# Field and current of an isolated London vortex: a wrong attempt and its repair

My first attempt, kept below, is **wrong**. It gives the vortex a source of strength $h/e$ where the condensate of pairs requires $h/2e$, and its field and current come out twice too large at every radius.

## Premises and conventions

I use SI units, with $e>0$ the elementary charge, and cylindrical coordinates $(r,\varphi,z)$. The superconductor is infinite, homogeneous and isotropic, the state is static, and one straight vortex lies along the $z$ axis. The local induction $\mathbf b=\nabla\times\mathbf A=b(r)\,\hat{\mathbf z}$ vanishes far from the axis. The supercurrent density is $\mathbf j=j(r)\,\hat{\boldsymbol\varphi}$, and Ampère's law $\nabla\times\mathbf b=\mu_0\mathbf j$ reads

$$\mu_0\,j=-\frac{db}{dr}.\tag{1}$$

The condensate has the single-valued pair wave function $\psi=\sqrt n\,e^{i\theta}$. Here $n$ is the density of pairs, each of mass $m^*$ and charge $q=-2e$. The pair velocity, the current density and the penetration depth are given by

$$m^*\mathbf v=\hbar\nabla\theta-q\mathbf A,\qquad \mathbf j=nq\,\mathbf v,\qquad \lambda^2=\frac{m^*}{\mu_0nq^2}.\tag{2}$$

The London premise is that $n$ is constant outside a core whose radius is the coherence length $\xi$, with $\xi\ll\lambda$. I shrink the core to a line when solving for the field, so the profiles are claimed for $r\gg\xi$.

I want the elementary vortex, whose phase turns once around the axis. I take $\theta=-\varphi$, in the gauge where $\mathbf A=A_\varphi(r)\,\hat{\boldsymbol\varphi}$; the minus sign will make the field point along $+z$.

Throughout, $x=r/\lambda$. For the modified Bessel functions $K_0$ and $K_1$ I use the identities

$$K_0'(x)=-K_1(x),\qquad \frac{d}{dx}\big[xK_1(x)\big]=-xK_0(x),$$

together with $xK_1(x)\to1$ as $x\to0$ and $xK_1(x)\to0$ as $x\to\infty$.

For numbers I take a model of an NbTi alloy with the assumed values $\lambda$ = 240 nm and $\xi$ = 4 nm, so that $\kappa=\lambda/\xi$ = 60. The fields, currents and energies below belong to this model.

## The attempt (wrong)

Thinking of the current as a flow of electrons, I write the relation between current, vector potential and phase as

$$\mathbf A+\mu_0\lambda^2\,\mathbf j=-\frac{\hbar}{e}\,\nabla\theta.\tag{W1}$$

With $\theta=-\varphi$ the right side is $(\hbar/er)\,\hat{\boldsymbol\varphi}$. Its curl vanishes for $r>0$, while its circulation around any circle centred on the axis is $h/e$. Its curl is therefore $(h/e)\,\delta_2(\mathbf r)\,\hat{\mathbf z}$, where $\delta_2$ is the delta function in the plane.

On the left I use $\mu_0\nabla\times\mathbf j=\nabla\times\nabla\times\mathbf b=-\nabla^2\mathbf b$, which holds because $\nabla\cdot\mathbf b=0$. With a subscript w on the wrong quantities, the curl of (W1) is

$$b_{\rm w}-\lambda^2\nabla^2b_{\rm w}=\frac he\,\delta_2(\mathbf r).\tag{W2}$$

Away from the axis the decaying solution is proportional to $K_0(x)$. Near the axis $K_0$ behaves as $-\ln r$ plus a constant, and $\nabla^2\ln r=2\pi\delta_2(\mathbf r)$. Matching the delta functions fixes the amplitude, and (1) then gives the current:

$$b_{\rm w}=\frac{h/e}{2\pi\lambda^2}\,K_0(x),\qquad j_{\rm w}=\frac{h/e}{2\pi\mu_0\lambda^3}\,K_1(x).\tag{W3}$$

The flux through a circle of radius $r$ is

$$\Phi_{\rm w}(r)=\int_0^r b_{\rm w}\,2\pi r'\,dr'=\frac he\,\big[1-xK_1(x)\big].\tag{W4}$$

My **wrong answer** is thus a vortex of total flux $h/e$ = 4.136 × 10⁻¹⁵ Wb. At $r=\lambda$ it has a field of 4.81 mT and a current density of 2.28 × 10¹⁰ A/m².

## The symptom

The attempt passes three checks. The field and current obey Ampère's law, the field is logarithmic near the axis and decays far from it, and the total flux equals the source strength. None of these tests the source strength itself: (W2) is linear, so all three would hold with any constant in front of the delta function.

I need a check in which the charge of a pair appears separately from $\lambda$. The azimuthal component of the first equation in (2) supplies one. The canonical angular momentum of a pair about the axis is

$$\ell=r\,\big(m^*v_\varphi+qA_\varphi\big)=\hbar\,\frac{\partial\theta}{\partial\varphi}.\tag{3}$$

For my chosen phase $\theta=-\varphi$, it must equal $-\hbar$.

I can also compute $\ell$ from the field and current. The last two equations in (2) give $m^*v_\varphi=q\mu_0\lambda^2j$, and Stokes' theorem gives $2\pi rA_\varphi=\Phi(r)$, the enclosed flux. Hence

$$\ell=\frac{q}{2\pi}\,\Big[\,2\pi r\,\mu_0\lambda^2j(r)+\Phi(r)\Big].\tag{4}$$

By (W3) the first term in the bracket is $(h/e)\,xK_1(x)$. Adding (W4) cancels the Bessel functions and leaves

$$\ell_{\rm w}=\frac{-2e}{2\pi}\cdot\frac he=-2\hbar.$$

At $r=\lambda$, for instance, the current contributes -1.204 and the flux -0.796, in units of $\hbar$.

This is the symptom. **I put in a phase that turns once around the axis, and the resulting field and current belong to a phase that turns twice.** The mismatch is the same at every radius and contains neither $\lambda$ nor $\xi$. A different cutoff at the core or a different penetration depth cannot remove it, so I look for the fault in the coefficient of $\nabla\theta$.

## The faulty line

The fault is in (W1); the later lines follow correctly from it. Dividing the first equation in (2) by $q$ and using $m^*\mathbf v/q=\mu_0\lambda^2\mathbf j$ gives

$$\mathbf A+\mu_0\lambda^2\,\mathbf j=\frac{\hbar}{q}\,\nabla\theta=-\frac{\hbar}{2e}\,\nabla\theta.\tag{5}$$

In (W1) I had combined the phase of a pair with the charge of one electron.

The left side gave me no warning. Counting electrons instead of pairs replaces $(n,q,m^*)$ by $(2n,\,q/2,\,m^*/2)$, and

$$\frac{(2n)\,(q/2)^2}{m^*/2}=\frac{nq^2}{m^*}.$$

The penetration depth is the same in both ways of counting, and so is the equation $b=\lambda^2\nabla^2b$ away from the axis. The coefficient $\hbar/q$, however, doubles under the replacement. Since $\theta$ is the phase of the pair wave function, the charge that goes with it is $-2e$.

## The mended derivation

**Source strength.** Because $\psi$ is single-valued, $\theta$ changes by $-2\pi N$, with $N$ an integer, on a loop that circles the axis once counterclockwise. Integrating (5) around that loop gives the quantization of the fluxoid:

$$\oint\big(\mathbf A+\mu_0\lambda^2\mathbf j\big)\cdot d\mathbf l=N\Phi_0,\qquad \Phi_0=\frac{h}{2e}.\tag{6}$$

The flux quantum is $\Phi_0$ = 2.068 × 10⁻¹⁵ Wb, and the elementary vortex has $N=1$. Taking the curl of (5), by the same steps as before, I obtain

$$b-\lambda^2\nabla^2b=\Phi_0\,\delta_2(\mathbf r).\tag{7}$$

**Solution.** For $r>0$ this is the modified Bessel equation of order zero,

$$\frac{d^2b}{dx^2}+\frac1x\frac{db}{dx}-b=0,$$

with general solution $b=CK_0(x)+DI_0(x)$. The function $I_0$ grows without bound, so $D=0$. Equation (1) then gives $j=CK_1(x)/(\mu_0\lambda)$.

To fix $C$, I apply (6) to a circle that shrinks toward the axis. The enclosed flux vanishes as $r^2\ln r$. The current term is

$$2\pi r\,\mu_0\lambda^2j=2\pi\lambda^2C\,xK_1(x)\;\longrightarrow\;2\pi\lambda^2C,$$

and setting this equal to $\Phi_0$ yields the result:

$$\boxed{\,b(r)=\frac{\Phi_0}{2\pi\lambda^2}\,K_0\!\left(\frac r\lambda\right),\qquad j(r)=\frac{\Phi_0}{2\pi\mu_0\lambda^3}\,K_1\!\left(\frac r\lambda\right)\,}\tag{8}$$

Both are positive. Seen from $+z$, the current runs counterclockwise and the negatively charged pairs move clockwise. In the model the two prefactors are 5.71 mT and 1.89 × 10¹⁰ A/m².

**Near the axis.** For small $x$, $K_0(x)\simeq\ln(2/x)-\gamma$ and $K_1(x)\simeq1/x$, where $\gamma$ = 0.5772 is Euler's constant. For $\xi\ll r\ll\lambda$, therefore,

$$b\simeq\frac{\Phi_0}{2\pi\lambda^2}\left[\ln\frac{2\lambda}{r}-\gamma\right],\qquad j\simeq\frac{\Phi_0}{2\pi\mu_0\lambda^2\,r}.\tag{9}$$

The field is logarithmic, and the pair speed is $j/(2en)\simeq\hbar/(m^*r)$. At $r$ = 40 nm the logarithmic form gives 10.9 mT, against 11.0 mT from (8).

**Far from the axis.** For large $x$, both Bessel functions have the leading form $\sqrt{\pi/2x}\,e^{-x}$. For $r\gg\lambda$, therefore,

$$b\simeq\frac{\Phi_0}{2\pi\lambda^2}\sqrt{\frac{\pi\lambda}{2r}}\;e^{-r/\lambda},\qquad j\simeq\frac{b}{\mu_0\lambda}.\tag{10}$$

At $r$ = 1200 nm this form gives 0.0216 mT, against 0.0211 mT from (8).

**Flux.** Integrating the field in (8) over a disc gives

$$\Phi(r)=\Phi_0\,\big[1-xK_1(x)\big]\;\longrightarrow\;\Phi_0\quad\text{as } r\to\infty.\tag{11}$$

The circle $r=\lambda$ encloses a fraction 0.398 of the total flux.

**The check repeated.** The current term in the bracket of (4) is now $\Phi_0\,xK_1(x)$. With (11) the bracket equals $\Phi_0$ at every radius, so $\ell=-2e\Phi_0/2\pi=-\hbar$, as (3) requires.

The plot below shows the mended field (8), its two limiting forms and the wrong field (W3) against $r$ on a logarithmic axis, for $\lambda$ = 240 nm. The field follows the straight line of (9) for $r\ll\lambda$ and approaches (10) beyond $r\approx\lambda$, where the logarithmic form fails and turns negative. The attempt has the same shape as the mended field but is twice as high at every radius.

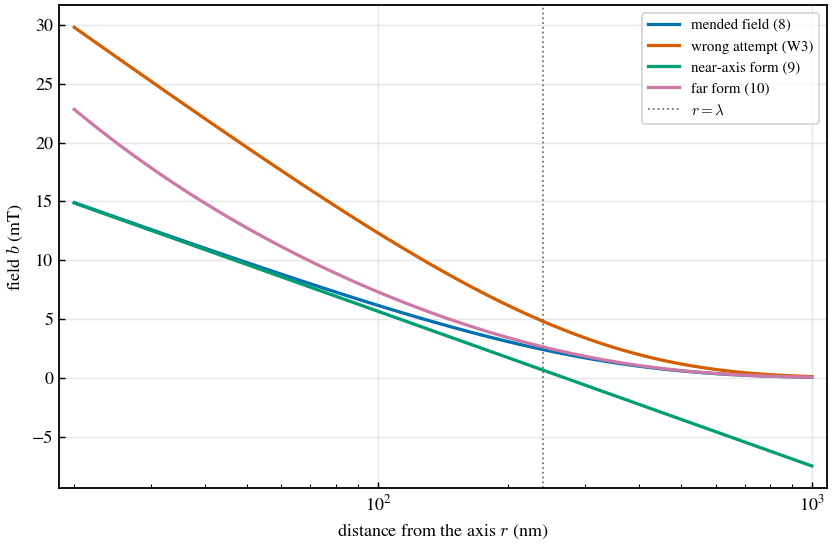

## The size of the error

To compare the two answers I write $\Phi_s$ for the source strength, which is $h/e$ in the attempt and $h/2e$ after the repair. The field, the current and the flux are proportional to $\Phi_s$, so the attempt doubles each of them. Three derived quantities show how the error propagates.

**Line energy.** The magnetic energy density is $b^2/2\mu_0$. By (1) and (2), the kinetic energy density is $nm^*v^2/2=\lambda^2|\nabla b|^2/2\mu_0$. I define the line energy $\varepsilon$ of the model as the integral of their sum over $r>\xi$, with no energy assigned to the core.

In that region $b=\lambda^2\nabla^2b$, so $b^2+\lambda^2|\nabla b|^2=\lambda^2\nabla\cdot(b\nabla b)$. The divergence theorem reduces the integral to a term on the circle $r=\xi$:

$$\varepsilon=-\frac{\pi\lambda^2\xi}{\mu_0}\,b\,\frac{db}{dr}\bigg|_{r=\xi}=\frac{\Phi_s^2}{4\pi\mu_0\lambda^2}\;\frac{K_0(1/\kappa)\,K_1(1/\kappa)}{\kappa}.\tag{12}$$

The last factor equals 4.21 in the model. The energy is quadratic in $\Phi_s$, so the attempt makes it four times too large.

**Lower critical field.** In a long sample in a parallel applied field $H$, adding one vortex far from the surface changes the Gibbs energy per unit length by $\varepsilon-\Phi_sH$. This change vanishes at

$$H_{c1}=\frac{\varepsilon}{\Phi_s}.\tag{13}$$

One power of $\Phi_s$ cancels, and the attempt makes $H_{c1}$ twice too large.

**Vortex spacing.** For a periodic array with one vortex per cell, I take the fluxoid around the boundary of a cell. The current is periodic, so its contributions from opposite sides cancel and the flux per cell is $\Phi_s$. A triangular lattice of spacing $a$ has cell area $\sqrt3\,a^2/2$. At mean induction $B$ this gives

$$a=\left(\frac{2\Phi_s}{\sqrt3\,B}\right)^{1/2}.\tag{14}$$

The attempt counts half as many vortices per unit area and makes the spacing too large by $\sqrt2$. I evaluate it at $B$ = 1 T, where both spacings exceed $10\,\xi$ and the cores do not overlap.

| Quantity | Attempt (wrong) | Mended | Ratio |
|---|---|---|---|
| Total flux (Wb) | 4.14 × 10⁻¹⁵ | 2.07 × 10⁻¹⁵ | 2 |
| $b$ at 40 nm (mT) | 22.0 | 11.0 | 2 |
| $b$ at 240 nm (mT) | 4.81 | 2.41 | 2 |
| $b$ at 1200 nm (mT) | 0.0422 | 0.0211 | 2 |
| $j$ at 40 nm (A/m²) | 2.20 × 10¹¹ | 1.10 × 10¹¹ | 2 |
| $j$ at 240 nm (A/m²) | 2.28 × 10¹⁰ | 1.14 × 10¹⁰ | 2 |
| $j$ at 1200 nm (A/m²) | 1.53 × 10⁸ | 7.66 × 10⁷ | 2 |
| Line energy $\varepsilon$ (J/m) | 7.91 × 10⁻¹¹ | 1.98 × 10⁻¹¹ | 4 |
| $\mu_0H_{c1}$ (mT) | 24.0 | 12.0 | 2 |
| Spacing $a$ at 1 T (nm) | 69.1 | 48.9 | $\sqrt2$ |

Since $h/e=2\Phi_0$, the profiles (W3) are those of a vortex with $N=2$ in (6), which agrees with the angular momentum $-2\hbar$ found above. Two elementary vortices carry the same total flux. When their separation is much larger than $\lambda$, the overlap of their fields vanishes exponentially by (10), and their energies add to 3.96 × 10⁻¹¹ J/m. The object I first took for the elementary vortex has a line energy of 7.91 × 10⁻¹¹ J/m, so in this model it halves its energy by splitting into two widely separated vortices of the form (8).